CURRENT TRANSIENT OF OVERLAPPING GROWING CONES

Problem

A metal is deposited at constant potential on a flat foreign substrate. It grows from randomly placed point nuclei, each of which would form a right circular cone if it were alone. Derive the current density i(t), overlap included,
(a) for N nuclei per unit area, all born at t = 0 (instantaneous nucleation), and
(b) for nuclei born at a constant rate J per unit area of bare substrate (progressive nucleation).
Evaluate both results for a model of palladium deposition on gold from a chloride bath.

Solution

1. Premises and conventions

P1. The substrate is flat and has area A. The limit A → ∞ is taken at fixed N or J. Nuclei have zero size at birth. In case (a) their positions are independent and uniformly distributed; in case (b) this holds for the nucleation attempts introduced in step 6.

P2. A lone nucleus of age s is a right circular cone standing on the substrate, with base radius R = v₁s and height H = v₂s. The speeds v₁ and v₂ are constant in time and equal for all nuclei.

P3. The deposit is the union of the cones that the nuclei would form if each grew alone. Material stops growing where it meets other material, and the free parts of the surface advance as before.

P4. The deposit is compact, with molar volume Vm. Each deposited atom takes up z electrons, and no other process carries current. The cathodic current is counted as positive, and i is the expected current per unit area of substrate.

The growth constants k₁ and k₂, in mol per area and time, are defined by the speeds of the base edge and of the apex:

v₁ = Vm k₁,  v₂ = Vm k₂.  (1)

Thus k₁ is the molar flux that would move a vertical face sideways at speed v₁, and k₂ is the flux that would move a horizontal face upwards at speed v₂. The flux normal to the sloping flank is a different quantity, found in step 2.

2. One isolated cone

At time t the surface of a cone born at t = 0 has, at distance r from its axis, the height

h(r,t) = v₂(t − r/v₁) for 0 ≤ r ≤ v₁t.  (2)

Summing rings of area 2πr dr gives the volume

V₁ = ∫₀^(v₁t) 2πr v₂(t − r/v₁) dr
= 2πv₂(v₁²t³/2 − v₁²t³/3)
= πv₁²v₂t³/3.

The cone contains V₁/Vm moles, so its charge is zFV₁/Vm. Its current is the time derivative:

I₁ = (zF/Vm) πv₁²v₂t² = πzF Vm²k₁²k₂t².  (3)

The same current follows from the flux through the flank. The flank is the surface h/v₂ + r/v₁ = t. The gradient of the left side has magnitude √(1/v₁² + 1/v₂²), so the surface moves along its normal at the inverse of this, v₁v₂/√(v₁² + v₂²). Division by Vm gives the normal flux

kₙ = k₁k₂/√(k₁² + k₂²).

The flank area is πR√(R² + H²) = πv₁t²√(v₁² + v₂²). The product of zF, kₙ and this area is (zF/Vm)πv₁²v₂t², in agreement with (3).

3. A horizontal slice through the cones

Overlap is treated at one height h at a time. By (2), a cone born at t = 0 cuts the plane at height h in a disc of radius

r(h,t) = v₁(t − h/v₂) for 0 ≤ h ≤ v₂t,  (4)

and area a = πv₁²(t − h/v₂)². Planes above v₂t are not reached.

Choose a point P in this plane. It lies inside the deposit if at least one nucleus has its axis within the distance r(h,t) of P. It lies outside if all axes miss the disc of radius r(h,t) around P.

Let P be farther than r(h,t) from the substrate edge. One uniformly placed nucleus misses the disc with probability 1 − a/A. The NA nuclei are independent, so all of them miss with probability

(1 − a/A)^(NA) → exp(−Na) as A → ∞.  (5)

For a square substrate, points nearer to the edge than r fill at most the area 4r√A. Their share of the substrate is at most 4r/√A, which tends to zero. They do not change the average in the limit.

The expected covered fraction of the plane equals the probability that a point in it is covered:

θ(h,t) = 1 − exp[−πNv₁²(t − h/v₂)²].  (6)

The exponent contains the sum of the disc areas per unit area, with overlaps counted repeatedly. Equation (6) converts this extended area into the area of the union.

4. Volume of the deposit per unit area

Slices of thickness dh contribute θ dh, so the mean thickness is

L(t) = ∫₀^(v₂t) {1 − exp[−πNv₁²(t − h/v₂)²]} dh.

Substitute u = t − h/v₂. Then dh = −v₂ du, and the limits h = 0 and h = v₂t become u = t and u = 0. Reversing the limits absorbs the minus sign:

L(t) = v₂ ∫₀^t [1 − exp(−πNv₁²u²)] du.  (7)

With the error function, the integral is

L(t) = v₂{t − erf[√(πN) v₁t]/(2√N v₁)}.  (8)

5. Current for instantaneous nucleation

The charge per unit area is q = zFL/Vm. In (7) the time appears as the upper limit of the integral alone. The fundamental theorem of calculus therefore gives

dL/dt = v₂[1 − exp(−πNv₁²t²)].

Multiplying by zF/Vm and inserting (1) gives

i(t) = zFk₂[1 − exp(−πN Vm²k₁²t²)].  (9)

This is result (a).

A second argument confirms the prefactor. Above a covered point of the substrate, the deposit height is the largest of the heights v₂(t − rⱼ/v₁), where rⱼ is the distance from nucleus j. Each of these heights rises at the same speed v₂, and so does their maximum. The deposit volume per unit area thus grows at v₂ times the covered fraction of the substrate, θ(0,t). Multiplication by zF/Vm returns (9).

6. Progressive nucleation: which nuclei must be counted

New nuclei form on bare substrate, so their positions depend on the cones already present. This dependence is removed by introducing attempts. Let attempts occur independently at the constant rate J per unit area everywhere on the substrate. An attempt on bare substrate yields a nucleus, and an attempt on covered substrate is discarded. The nuclei then appear at rate J per unit bare area, as required.

It remains to show that the discarded attempts may be counted as if they grew. Suppose an attempt at position p and time τ is discarded. Then p is already covered by a real cone, born at position q at an earlier time τ′, so that

|p − q| ≤ v₁(τ − τ′).  (10)

If the discarded attempt did grow, its height above a substrate point x at time t would be

h_d = v₂(t − τ − |x − p|/v₁).

From (10), τ ≥ τ′ + |p − q|/v₁. Hence

h_d ≤ v₂[t − τ′ − (|p − q| + |x − p|)/v₁].

The triangle inequality |x − q| ≤ |x − p| + |p − q| then gives

h_d ≤ v₂(t − τ′ − |x − q|/v₁).

The right side is the height of the real cone at x. The fictitious cone lies wholly inside the real one, so including it leaves the union unchanged. All attempts can therefore be counted, and these are independent and uniform.

7. Current for progressive nucleation

A cone born at time τ has age t − τ. It cuts the plane at height h in a disc of area

a(τ) = πv₁²(t − τ − h/v₂)² for 0 ≤ τ ≤ t − h/v₂.

Cones born later than t − h/v₂ have not reached this plane.

Attempts made between τ and τ + dτ have density J dτ. By (5), all of them miss the point P with probability exp[−J a(τ) dτ]. Different time intervals are independent, so the probabilities multiply and the exponents add. With w = t − h/v₂, the total exponent is

J ∫₀^w πv₁²(w − τ)² dτ = πJv₁²w³/3.

The covered fraction at height h is therefore

θ(h,t) = 1 − exp[−πJv₁²(t − h/v₂)³/3].  (11)

As in step 4, integration over h with u = t − h/v₂ gives

L(t) = v₂ ∫₀^t [1 − exp(−πJv₁²u³/3)] du.

Differentiation and multiplication by zF/Vm give

i(t) = zFk₂[1 − exp(−πJ Vm²k₁²t³/3)].  (12)

This is result (b). Comparison with (9) shows that Nt² has been replaced by Jt³/3.

8. Checks and consequences

Units. The product Vm k₁t is a length. Both N(Vm k₁t)² and J(Vm k₁)²t³ are then pure numbers, as an exponent requires. The prefactor zFk₂ is a charge per area and time.

Early times. For a small exponent, 1 − exp(−x) → x. Equation (9) becomes

i → πzFN Vm²k₁²k₂t² = NI₁,

which is the sum of the currents of isolated cones. Equation (12) becomes

i → πzFJ Vm²k₁²k₂t³/3.

The current starts as t² in case (a) and as t³ in case (b).

Late times. Both exponentials tend to zero, and both currents tend to the plateau i∞ = zFk₂. The substrate is then covered, and every part of the deposit surface rises at speed v₂. Neither N, J nor k₁ enters the plateau.

Steepest rise. With b = πNv₁², the slope of (9) is proportional to t exp(−bt²). Its derivative vanishes for t > 0 when 1 − 2bt² = 0, so the current rises fastest at

t_a = 1/[Vm k₁√(2πN)],  i(t_a)/i∞ = 1 − exp(−1/2).  (13)

With c = πJv₁²/3, the slope of (12) is proportional to t² exp(−ct³). Its derivative vanishes for t > 0 when 2 − 3ct³ = 0, so

t_b = [2/(πJ Vm²k₁²)]^(1/3),  i(t_b)/i∞ = 1 − exp(−2/3).  (14)

In both cases the derivative of the slope changes from positive to negative, which makes these points maxima of the slope.

Crossing. For equal k₁, k₂ and Vm, the two currents are equal at t > 0 when Nt² = Jt³/3, that is, at

t× = 3N/J.  (15)

Before t× the exponent of the instantaneous case is the larger, and so is its current. After t× the order is reversed.

9. Numerical illustration: a model of Pd on Au from a chloride bath

The electrode reaction of the model is

[PdCl₄]²⁻ + 2 e⁻ → Pd + 4 Cl⁻,

so z = 2. The premises P1 to P4 are adopted for the deposit. The other parameters are assumed, and the results belong to this model:

molar volume of the deposit, assumed: Vm = 9 cm³/mol
lateral growth constant, assumed: k₁ = 2 × 10⁻⁸ mol/(cm² s)
vertical growth constant, assumed: k₂ = 5 × 10⁻⁹ mol/(cm² s)
nucleus density for case (a), assumed: N = 10¹⁰ cm⁻²
nucleation rate for case (b), assumed: J = 10⁹ cm⁻² s⁻¹

The currents are required at t = 20 s.

Growth speeds. Equation (1) gives v₁ = 1.80 nm/s and v₂ = 0.450 nm/s. A cone born at t = 0 would have a base radius of 36 nm and a height of 9 nm at the required time.

Plateau. The common limiting current density is i∞ = zFk₂ = 0.965 mA/cm².

Case (a). The exponent is

πN Vm²k₁²t² = 0.407.

The covered fraction of the substrate is 1 − exp(−0.407) = 0.334, and (9) gives

i = 0.323 mA/cm².

Without the overlap correction, the sum NI₁ would be 0.393 mA/cm². Equation (8) gives a mean thickness of 1.09 nm.

Case (b). The exponent is

πJ Vm²k₁²t³/3 = 0.271.

The covered fraction of the substrate is 0.238, and (12) gives

i = 0.229 mA/cm².

Times of the transient. The current rises fastest at t_a = 22.2 s in case (a) and at t_b = 27.0 s in case (b). The two curves cross at t× = 30 s. The required time lies before the crossing, which agrees with the larger current in case (a).

The progressive current starts more slowly but overtakes the instantaneous one at t× = 30 s, as the plot of (9) and (12) against time shows for the values of Vm, k₁, k₂, N and J listed above. Both curves then level off at the common plateau i∞ = 0.965 mA/cm².

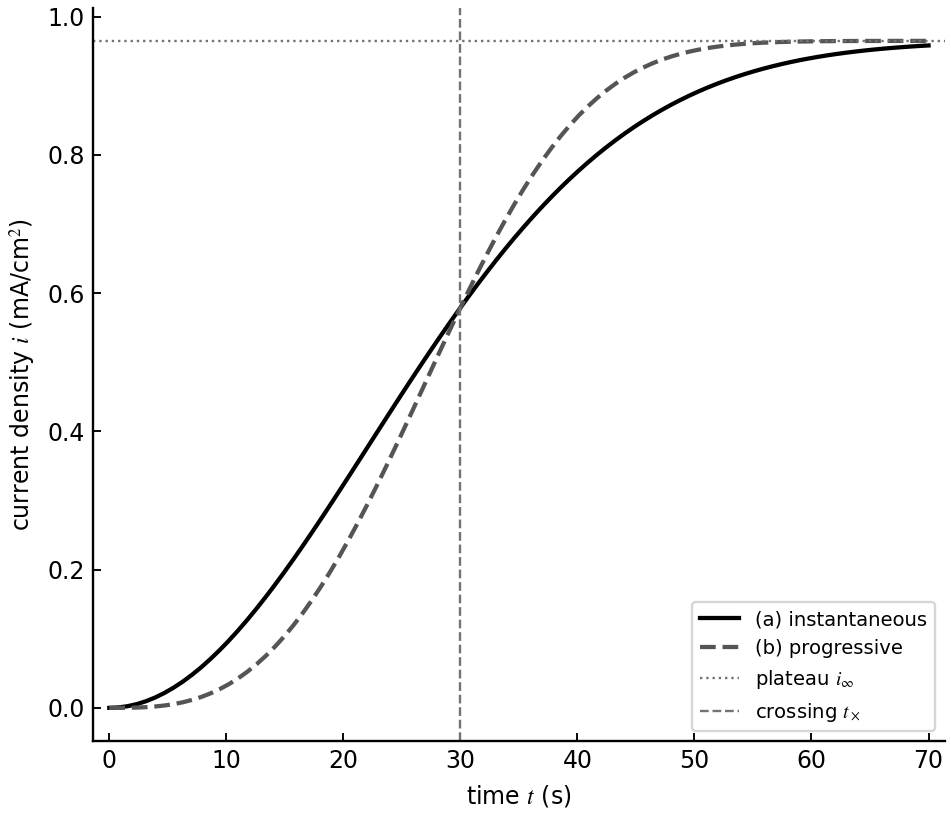

Answer: at t = 20 s the model current density is 0.323 mA/cm² for instantaneous nucleation and 0.229 mA/cm² for progressive nucleation.